## Appendix: A sign slip in the stall criterion for a meniscus leaving a bump row

The attempt in A.2 is **wrong**: it subtracts an angle that must be added, and so predicts filling where the front stalls.

### A.1 Model

Underfill of surface tension $\gamma$ advances between a die and a plasma-treated substrate. The gap is $h$ = 50 µm, and both plates have the contact angle $\theta_s$ = 15°. The bumps are cylinders of diameter $d$ and contact angle $\theta_b\le\pi/2$ on a square array of pitch $p$. The assumed model parameters are $d$ = 20 µm, $p$ = 40 µm, $\theta_b$ = 70° and $\gamma$ = 0.03 N/m; all numerical results belong to this model.

The front moves quasi-statically and in step through all throats of a row, with fixed contact angles and no gravity. Its curvatures across the gap and in the plane are taken to add, each being that of a circular arc meeting its own walls at their contact angle. The driving pressure $P$ is the air pressure minus the liquid pressure at the meniscus. The supply is at air pressure, so the front advances while $P>0$.

The angle $\varphi$ locates the contact point. It is measured at the bump centre from the throat, positive downstream. The contact points lie $(d/2)\sin\varphi$ past the throat and are separated by

$$w=p-d\cos\varphi .$$

Neighbouring menisci merge behind the bump at $\varphi=\pi/2$.

### A.2 The attempt (wrong)

The plates contribute $2\gamma\cos\theta_s/h$. The bump wall is inclined by $\varphi$ to the flow direction, so the attempt takes the effective angle to be

$$\theta_{\rm eff}=\theta_b-\varphi\qquad\text{(wrong)}\tag{1}$$

and obtains

$$\tilde P=2\gamma\left[\frac{\cos\theta_s}{h}+\frac{\cos(\theta_b-\varphi)}{p-d\cos\varphi}\right]\qquad\text{(wrong)}.\tag{2}$$

The second term is positive throughout $0<\varphi<\pi/2$. The drive therefore stays above the plate value of 1.16 kPa, and the wrong answer follows: the front clears the row at any pitch.

### A.3 The symptom

Take a neutral bump, $\theta_b=\pi/2$, whose wetting neither releases nor costs energy. At the throat the meniscus is straight and has its shortest possible length, $p-d$. Any advance lengthens it and costs surface energy, so the bumps must resist. Equation (2) instead gives them a positive contribution, $2\gamma\sin\varphi/w$: a drive with no source of energy.

### A.4 The faulty line

The fault is Eq. (1), which describes a converging wall, at an angle $\varphi$ *before* the throat. Past the throat the wall turns away from the channel axis and rotates the meniscus forward, so the angles add.

### A.5 The mended derivation

The wall is turned outward by $\varphi$, and the meniscus leaves it at $\theta_b$, measured through the liquid. The arc therefore meets its chord at

$$\psi=\theta_b+\varphi-\frac{\pi}{2},$$

with $\psi>0$ for a bulge into the air. Its curvature is $2\sin\psi/w=-2\cos(\theta_b+\varphi)/w$, and the Young–Laplace law gives

$$P=2\gamma\left[\frac{\cos\theta_s}{h}+\frac{\cos(\theta_b+\varphi)}{p-d\cos\varphi}\right].\tag{3}$$

The bump term is a barrier for $\varphi>\pi/2-\theta_b$. For a neutral bump it equals $-2\gamma\sin\varphi/w$, which removes the symptom.

**The front stalls if Eq. (3) reaches zero before the meniscus touches the next row and before neighbouring menisci merge.**

To find the zero, define

$$L=\frac{h}{\cos\theta_s},\qquad B=\sqrt{L^2+d^2-2Ld\cos\theta_b},\qquad \delta=\arccos\frac{L\cos\theta_b-d}{B}.$$

Then $PwL/2\gamma=p+B\cos(\varphi+\delta)$. A zero requires $B\ge p$, and the first one lies at

$$\varphi_0=\arccos\left(-\frac{p}{B}\right)-\delta .\tag{4}$$

For $\psi\ge0$ the foremost point of the meniscus is its apex, at a distance

$$x_a=\frac d2\sin\varphi+\frac w2\tan\frac{\psi}{2}$$

past the throat, which grows with $\varphi$. The next row begins at $p-d/2$. The conditions $B\ge p$, $\varphi_0<\pi/2$ and $x_a(\varphi_0)<p-d/2$ together suffice for a stall.

### A.6 Size of the error

Here $B$ = 48.7 µm exceeds the pitch, and Eq. (4) gives $\varphi_0$ = 52.5°. The apex then stands at 12.0 µm, short of the next row at 30 µm. The front stalls.

Setting $\partial P/\partial\varphi=0$ gives $p\sin(\theta_b+\varphi)=d\sin\theta_b$, so the pressure is lowest at

$$\varphi_*=\pi-\theta_b-\arcsin\left(\frac dp\sin\theta_b\right).$$

The apex there, at 21.1 µm, is still short of the next row. Subtracting Eq. (3) from Eq. (2) gives the error,

$$\tilde P-P=\frac{4\gamma\sin\theta_b\sin\varphi}{p-d\cos\varphi}.$$

| Position | $\varphi$ (degrees) | Wrong $\tilde P$ (kPa) | Mended $P$ (kPa) |
|---|---|---|---|
| Throat | 0 | 2.19 | 2.19 |
| Stall point | 52.5 | 3.22 | 0 |
| Lowest $P$ | 82.0 | 2.74 | −0.264 |

The error vanishes at the throat, so a check made there cannot reveal the slip. At $\varphi_*$ it amounts to 3.00 kPa and reverses the sign: the attempt predicts a drive of 2.74 kPa where the model needs a supply overpressure above 0.264 kPa to leave the row.

The plot below follows Eqs. (2) and (3) from the throat to the merging of the menisci, for $h$ = 50 µm, $d$ = 20 µm, $p$ = 40 µm, $\theta_s$ = 15°, $\theta_b$ = 70° and $\gamma$ = 0.03 N/m. Both curves start at 2.19 kPa, but the wrong one stays above the plate value of 1.16 kPa throughout. The mended one drops below that value at $\varphi=\pi/2-\theta_b$, where the bumps become a barrier, and reaches zero at $\varphi_0$ = 52.5°, where the front stalls.

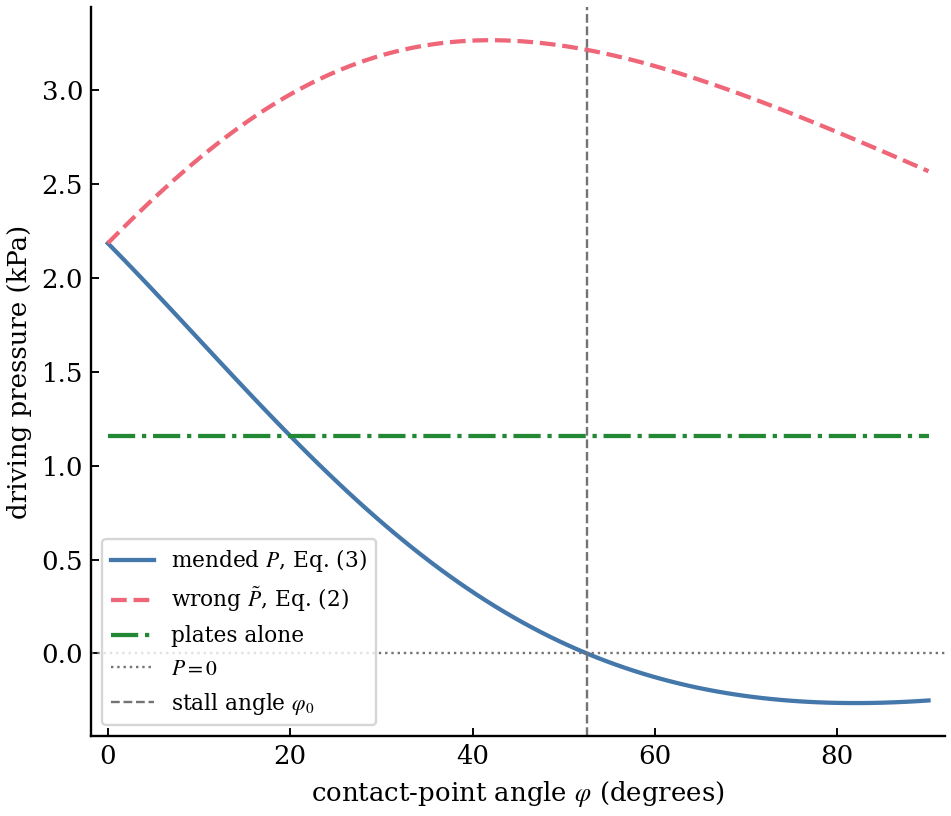

